Why does direct ring CCD give the RPA energy, and how does it produce ln r_s in the electron gas?

Direct ring coupled cluster doubles (CCD) is specified by the matrix equation B + AT + TA + TBT = 0 and the energy E = ½ Tr(BT). The random phase approximation (RPA) is specified by an eigenvalue problem and the energy ½ Σ(ω_n − A_nn). The first equation is quadratic and has several solutions, so why do the two energies agree, and for which solution? I also don't see how summing rings turns the divergent second-order energy of the electron gas into a term proportional to ln r_s, or where the coefficient (1 − ln 2)/π² comes from. Can someone go through this with all the factors, and check it on something as small as minimal-basis H₂?

Answer

The energies agree because, for the one solution T that gives a normalisable state, the matrix A + BT has the positive RPA frequencies as its eigenvalues. Its trace gives the energy formula. Rewritten as a frequency integral, that formula can be evaluated for the electron gas, where it cuts off the second-order logarithm at a wave number proportional to k_F √r_s.

1. Premises

Hartree atomic units are used throughout. The reference is a closed-shell determinant of real spin orbitals φ in a finite basis. The labels i, j denote occupied orbitals and a, b virtual ones. A single index m or n stands for a particle-hole pair such as (i, a).

(P1) Every pair energy Δ_m = ε_a − ε_i is positive, where the ε are the orbital energies. The diagonal matrix of pair energies is Δ.

(P2) Pairs interact through the direct Coulomb integral, and exchange integrals between pairs are dropped. With the pair density ρ_m(r) = φ_i φ_a, summed over the spin coordinate,

V_mn = ∫∫ ρ_m(r) ρ_n(r′)/|r − r′| d³r d³r′.

V is real and symmetric. It is positive semidefinite, because Σ x_m V_mn x_n is twice the Coulomb self-energy of the charge density Σ x_m ρ_m.

(P3) The operators β†_m that create the pairs are treated as bosons, [β_m, β†_n] = δ_mn, with the reference as their vacuum |0⟩. The density fluctuation is restricted to its particle-hole part, Σ ρ_m (β†_m + β_m).

P2 and P3 define the direct ring approximation. With energies measured from the reference, the Hamiltonian is the sum of the pair energies and the normal-ordered Coulomb energy of that fluctuation:

H = Σ A_mn β†_m β_n + ½ Σ B_mn (β†_m β†_n + β_m β_n),   (1)

where A = Δ + V and B = V.

2. The amplitude equation

The CCD ansatz is |Ψ⟩ = exp(T̂)|0⟩, with T̂ = ½ Σ T_mn β†_m β†_n and a real symmetric amplitude matrix T. The commutator [β_m, T̂] = Σ T_mn β†_n commutes with T̂, so the commutator expansion stops after one term:

exp(−T̂) β_m exp(T̂) = β_m + Σ T_mn β†_n.

The creation operators are unchanged. Apply the transformed Hamiltonian to |0⟩, and write β†Xβ† for Σ X_mn β†_m β†_n. The three parts of (1) give:

• From the A term, β†ATβ† = ½ β†(AT + TA)β†, since the creation operators commute.

• From the pair-creation term, ½ β†Bβ†.

• From the pair-annihilation term, ½ β†TBTβ† and the constant ½ Tr(BT), which comes from commuting one β past one β†.

Their sum is

exp(−T̂) H exp(T̂)|0⟩ = [½ Tr(BT) + ½ β†(B + AT + TA + TBT)β†]|0⟩.

Hence |Ψ⟩ is an eigenstate of H with energy E when

B + AT + TA + TBT = 0,   E = ½ Tr(BT).   (2)

This is the Riccati equation of direct ring CCD, together with its correlation energy.

3. Which solution

An orthogonal transformation of the pairs diagonalises T and factorises |Ψ⟩ into one-mode states exp(½τβ†²)|0⟩, where τ is an eigenvalue of T. The squared norm of such a state is

Σ_k [(2k)!/(k!)²] (τ/2)^(2k),   k = 0, 1, 2, …

The series converges to 1/√(1 − τ²) for |τ| < 1 and diverges otherwise. A normalisable state therefore needs all eigenvalues of T between −1 and 1. Equivalently, the symmetric matrix

G = (1 − T)(1 + T)⁻¹

must be positive definite.

Multiplying out the right-hand side verifies the identity

2(B + AT + TA + TBT) = (1 + T)(A + B)(1 + T) − (1 − T)(A − B)(1 − T).

Here A + B = Δ + 2·V and A − B = Δ. Multiplication by (1 + T)⁻¹ on both sides turns the Riccati equation into

GΔG = Δ + 2·V.   (3)

A further multiplication by Δ^(1/2) on both sides gives

[Δ^(1/2) G Δ^(1/2)]² = M,   with M = Δ² + 2Δ^(1/2) V Δ^(1/2).

By P1 and P2, M is positive definite. It therefore has a unique positive definite square root Ω, whose eigenvalues we call ω_n. The normalisable solution thus exists and is unique:

G = Δ^(−1/2) Ω Δ^(−1/2),   T = (1 − G)(1 + G)⁻¹.   (4)

4. The energy is the RPA energy

From (4), 1 + T = 2(1 + G)⁻¹ and 1 − T = 2G(1 + G)⁻¹. Using these and (3),

A + BT = ½[(A + B)(1 + T) + (A − B)(1 − T)]
= (GΔG + ΔG)(1 + G)⁻¹
= (1 + G) ΔG (1 + G)⁻¹.

So A + BT is similar to ΔG, and ΔG = Δ^(1/2) Ω Δ^(−1/2) is similar to Ω. The eigenvalues of A + BT are therefore the ω_n.

To identify them, take an eigenvector X with (A + BT)X = ωX and set Y = TX. The Riccati equation can be written B + AT = −T(A + BT). Applied to X, these two relations become

AX + BY = ωX,   BX + AY = −ωY,

which is the RPA eigenvalue problem. Exchanging X and Y gives a solution with frequency −ω, so the ω_n make up the whole positive half of its spectrum.

Similar matrices have equal traces, so Tr A + Tr(BT) = Σ ω_n. With (2),

E = ½ Tr(BT) = ½ Σ_n (ω_n − A_nn).   (5)

5. The same energy as a sum of rings

For positive ω and δ,

∫₀^∞ ln[(ν² + ω²)/(ν² + δ²)] dν = π(ω − δ),

since both sides vanish at ω = δ and both have the derivative π with respect to ω. Summing over the eigenvalues of M and Δ² gives

Σ(ω_n − Δ_n) = (1/π) ∫₀^∞ ln[det(ν² + M)/det(ν² + Δ²)] dν.

Define the diagonal matrix D(ν) = 2Δ(ν² + Δ²)⁻¹ and the product Q(ν) = DV. By the definition of M and Sylvester's identity, det(1 + XY) = det(1 + YX), the ratio of determinants equals det(1 + Q). Each diagonal element of D integrates to π, so ∫₀^∞ Tr Q dν = π Tr V. Since Tr A = Tr Δ + Tr V, equation (5) becomes

E = (1/2π) ∫₀^∞ [ln det(1 + Q) − Tr Q] dν.   (6)

Q is similar to the positive semidefinite matrix D^(1/2) V D^(1/2), so its eigenvalues z are non-negative. Because ln(1 + z) ≤ z, it follows that E ≤ 0.

Where all z are below 1, the integrand has the expansion −½ Tr Q² + ⅓ Tr Q³ − …. The term Tr Q^k is a closed chain of k pairs joined by k Coulomb interactions, which is what is meant by a ring of order k. With the integral

∫₀^∞ x x′ dy/[(x² + y²)(x′² + y²)] = π/[2(x + x′)],   x, x′ > 0,   (7)

the lowest ring gives

E⁽²⁾ = −½ Σ V_mn²/(Δ_m + Δ_n).   (8)

The first-order amplitude T_mn = −V_mn/(Δ_m + Δ_n), inserted in (2), gives the same result. Equation (6) was derived without the expansion, so it also holds where the series diverges.

6. The electron gas

Take N electrons, unpolarised, in a periodic box of volume L³ with a uniform neutralising background, which removes the q = 0 Fourier component of the interaction. The density defines r_s and the Fermi wave number:

N/L³ = 3/(4πr_s³) = k_F³/(3π²),   so k_F = (9π/4)^(1/3)/r_s.

One further premise is needed.

(P4) The orbital energies of the gas are the kinetic energies k²/2. The basis is made complete and L is sent to infinity in (6), at fixed density, through closed-shell values of N.

The Fourier series of the Coulomb interaction factorises V as C†C, with

C_qm = [4π/(q²L³)]^(1/2) ∫ exp(−iq·r) ρ_m(r) d³r.

By Sylvester's identity and the cyclic property of the trace, Q = DC†C may be replaced in (6) by CDC†, a matrix indexed by wave vectors. This matrix is a sum over all pairs with weights fixed by the orbital energies. It is unchanged when degenerate orbitals are mixed unitarily, so real standing waves may be replaced by plane waves.

A plane-wave pair k → k + q contributes to the single wave vector q. Hence CDC† is diagonal, with elements

Q(q, ν) = (4π/q²) · 2 ∫ [d³k/(2π)³] 2Δ_kq/(Δ_kq² + ν²).

Here Δ_kq = k·q + q²/2, the factor 2 before the integral counts spins, and the region of integration is |k| < k_F < |k + q|.

Put the z axis along q and introduce the scaled variables

p = q/k_F,   y = ν/(q k_F),   x = k_z/k_F + p/2,

so that Δ_kq = k_F² p x. In units of k_F, a slice of the region at fixed x is the set

1 − (x + p/2)² < k_⊥² < 1 − (x − p/2)².

This is an annulus when the lower bound is positive and a disc when it is negative. Write its area as 2πp w(x). Then

w(x) = x   for 0 < x < 1 − p/2,
w(x) = [1 − (x − p/2)²]/(2p)   for |1 − p/2| < x < 1 + p/2,

and w = 0 elsewhere. The first range is empty for p > 2. Collecting the factors gives

Q = λR(p, y)/p²,   R(p, y) = ∫ w(x) x/(x² + y²) dx,   (9)

where the density enters through the single parameter

λ = 4/(πk_F) = 0.663 r_s.

Now divide (6) by N and replace the sum over q by L³ ∫ d³q/(2π)³. The measures are d³q = 4πk_F³ p² dp and dν = k_F² p dy, so the prefactor is 3k_F²/(4π) = 12/(π³λ²). The energy per electron is

e = [12/(π³λ²)] ∫₀^∞ p³ dp ∫₀^∞ dy [ln(1 + Q) − Q].

To separate the second-order part from the effect of all higher rings, define

f(z) = 2[z − ln(1 + z)]/z² = 2 ∫₀¹ η dη/(1 + ηz).

Then

e = −(6/π³) ∫₀^∞ (dp/p) ∫₀^∞ dy R² f(λR/p²).   (10)

7. The second-order logarithm

Second order amounts to replacing f by f(0) = 1:

e⁽²⁾ = −(6/π³) ∫₀^∞ I(p) dp/p.

By (7) and (9), the function appearing here is

I(p) = ∫₀^∞ R² dy = (π/2) ∫∫ w(x) w(x′)/(x + x′) dx dx′.

As p → 0, w becomes w₀(x), equal to x on 0 < x < 1 and zero elsewhere, and R becomes 1 − y arctan(1/y). To evaluate I(0), take twice the half x′ < x of the unit square and substitute x′ = ηx:

I(0) = π ∫₀¹ x² dx ∫₀¹ η dη/(1 + η) = (π/3)(1 − ln 2).   (11)

Since I(0) is not zero, e⁽²⁾ diverges at small p like −[2(1 − ln 2)/π²] ∫ dp/p.

The ring of order k > 2 contains λ^(k−2) ∫ p^(3−2k) dp and diverges as a power. Each further order brings a factor λR/p², so the expansion parameter at small p and y is λ/p². It reaches 1 at the wave number

q_c = k_F √λ = 0.815 k_F √r_s.   (12)

8. The resummed integral is cut off at q_c

The integral representation of f gives, for z > 0,

0 < f(z) ≤ 1,   1 − f(z) ≤ 2z/3,   f(z) ≤ 2/z.

We also need bounds on R. On the disc slices (x + p/2)² ≥ 1, which is the same as w ≤ x, so 0 ≤ w ≤ x everywhere. The support of w has length at most 2. For p ≤ 2 it lies within 0 < x < 2, so that ∫w dx ≤ 2, and for p > 2 direct integration gives ∫w dx = 2/(3p). From (9) it follows that, for every p,

R ≤ 2,   ∫₀^∞ R dy = (π/2) ∫w dx ≤ π,   I(p) ≤ 2π.

Take λ < 1 and split the double integral in (10) into three ranges of p.

(a) p < √λ. The bound f ≤ 2/z gives R²f ≤ 2Rp²/λ. This range therefore contributes at most (2π/λ) ∫ p dp = π, whatever the value of λ. The range that made second order diverge now gives a bounded amount.

(b) p > 1. Here f ≤ 1, so the contribution is at most ∫ I(p) dp/p over this range. For p > 2 we have x + x′ ≥ p − 2 and ∫w dx = 2/(3p), so I(p) falls off at least as fast as 1/p³. The integral converges, and the bound does not depend on λ.

(c) √λ < p < 1. Replacing f by 1 changes R²f by at most R² · 4λ/(3p²). The total change is then at most (8π/3) λ ∫ dp/p³ ≤ 4π/3.

Next replace I(p) by I(0). The functions w and w₀ differ on an interval of width p around x = 1, and there by at most 3/2. Together with w(x′)/(x + x′) ≤ 1, this gives |I(p) − I(0)| ≤ 3πp. The second replacement thus changes the integral by at most 3π. What remains is

I(0) ∫ dp/p = I(0) ln(1/√λ) = −½ I(0) ln λ.

Every part set aside is bounded as λ → 0. Multiplying by −6/π³ gives e = (3/π³) I(0) ln λ + O(1). Since ln λ and ln r_s differ by a constant, (11) yields

e = [(1 − ln 2)/π²] ln r_s + O(1) = 0.0311 ln r_s + O(1)   (13)

in hartree per electron. This is the direct ring energy of the unpolarised gas under P1 to P4, in the limit r_s → 0. The factor 1 − ln 2 comes from the second-order integral (11). The resummation supplies the lower limit (12), and its square root halves the coefficient 2(1 − ln 2)/π² of the divergent logarithm.

The second-order integrand stays on a plateau as p → 0, whereas the sum of all rings falls towards zero below p = q_c/k_F. The curves show the integrand R² f(λR/p²) of (10) at zero frequency, y = 0, for r_s = 0.1, 0.01 and 0.001, together with its second-order form R², on a logarithmic axis that matches the measure dp/p. Each tenfold reduction of r_s moves the cutoff down by half a decade in p and adds nearly the same area under the curve, which is how ln r_s arises.

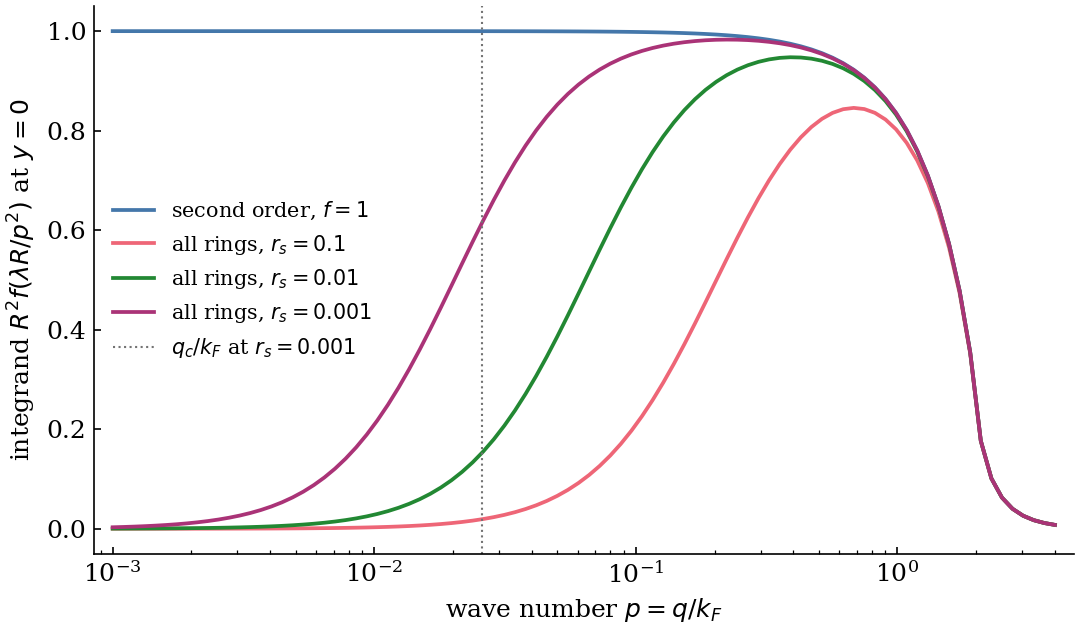

9. One-pair check: minimal-basis H₂

With one s function on each atom, symmetry fixes the restricted Hartree–Fock orbitals: an occupied bonding orbital g and a virtual antibonding orbital u. Let Δ now be the number ε_u − ε_g, and let K be the Coulomb integral of the pair density gu with itself.

The two spin-flip pairs have zero density and drop out. For the two spin-conserving pairs, all four elements of V equal K. Their antisymmetric (triplet) combination has V = 0 and adds nothing to (5). The symmetric (singlet) combination is the single pair left, with

A = Δ + 2·K,   B = 2·K.

Equation (2) reduces to B + 2At + Bt² = 0 for one amplitude t. The two roots have product 1, and the normalisable one lies between −1 and 0. Equations (4) and (5) give

ω = √(Δ² + 4KΔ),   t = (Δ − ω)/(Δ + ω),

E = Kt = ½(ω − A) = −(K²/Δ) [2Δ/(Δ + ω)]².   (14)

The last form uses ω² − Δ² = 4KΔ. It displays the second-order value E⁽²⁾ = −K²/Δ, multiplied by a factor below 1 that contains all higher rings.

In the basis of the two spin-conserving pairs, (8) consists of four terms, each equal to −K²/(4Δ). The two with m ≠ n add up to −K²/(2Δ). This is the second-order Møller–Plesset energy, since the one doubly excited determinant couples to the reference through K and has the denominator 2Δ. The two terms with m = n excite the same electron twice, which P3 permits and the Pauli principle forbids. For this molecule E⁽²⁾ is therefore twice the Møller–Plesset value.

For numbers, take a model of H₂ with an assumed bond length d = 1.4 bohr. Each nucleus carries one normalised Gaussian, proportional to exp(−ζr²), with an assumed exponent ζ = 0.4 bohr⁻². The overlap is s = exp(−ζd²/2) = 0.6757.

By the Gaussian product theorem, all orbital products are built from unit Gaussian charges of exponent 2ζ. Call these n₁ and n₂ on the nuclei and n₀ at the midpoint:

g² = (n₁ + n₂ + 2sn₀)/[2(1 + s)],
u² = (n₁ + n₂ − 2sn₀)/[2(1 − s)],
gu = (n₁ − n₂)/[2√(1 − s²)].

One such charge has the potential U(r) = erf(√(2ζ) r)/r. Two of them, a distance r apart, have the interaction energy W(r) = erf(√ζ r)/r. The values at r = 0 are U(0) = 2√(2ζ/π) and W(0) = 2√(ζ/π).

The one-electron integrals, kinetic energy plus nuclear attraction, are

h₁₁ = 3ζ/2 − U(0) − U(d),
h₁₂ = s[(ζ/2)(3 − ζd²) − 2U(d/2)].

The Coulomb integrals of g² with itself, of g² with u², and of gu with itself are

J_gg = [W(0) + W(d) + 4sW(d/2) + 2s²W(0)]/[2(1 + s)²] = 0.6658,
J_gu = [W(0) + W(d) − 2s²W(0)]/[2(1 − s²)] = 0.5759,
K = [W(0) − W(d)]/[2(1 − s²)] = 0.1378,

all in hartree. The Hartree–Fock orbital energies are

ε_g = (h₁₁ + h₁₂)/(1 + s) + J_gg = −0.5123 hartree,
ε_u = (h₁₁ − h₁₂)/(1 − s) + 2J_gu − K = 0.5099 hartree.

The model therefore has Δ = 1.02227, A = 1.29778, B = 0.27551 and ω = 1.26820 hartree. Its ring energy can now be found in four ways:

• Solving the Riccati equation numerically gives t = −0.1074 and ½Bt = −0.01479 hartree.

• The frequency formula (5) gives ½(ω − A) = −0.01479 hartree.

• Numerical integration of (6), with Q = 4KΔ/(ν² + Δ²), gives −0.01479 hartree.

• Diagonalising (1) in the 20 lowest states of even boson number gives the lowest eigenvalue −0.01479 hartree.

The second-order value is E⁽²⁾ = −0.01856 hartree. The higher rings multiply it by [2Δ/(Δ + ω)]² = 0.7968, which gives the model's direct ring correlation energy of −0.01479 hartree.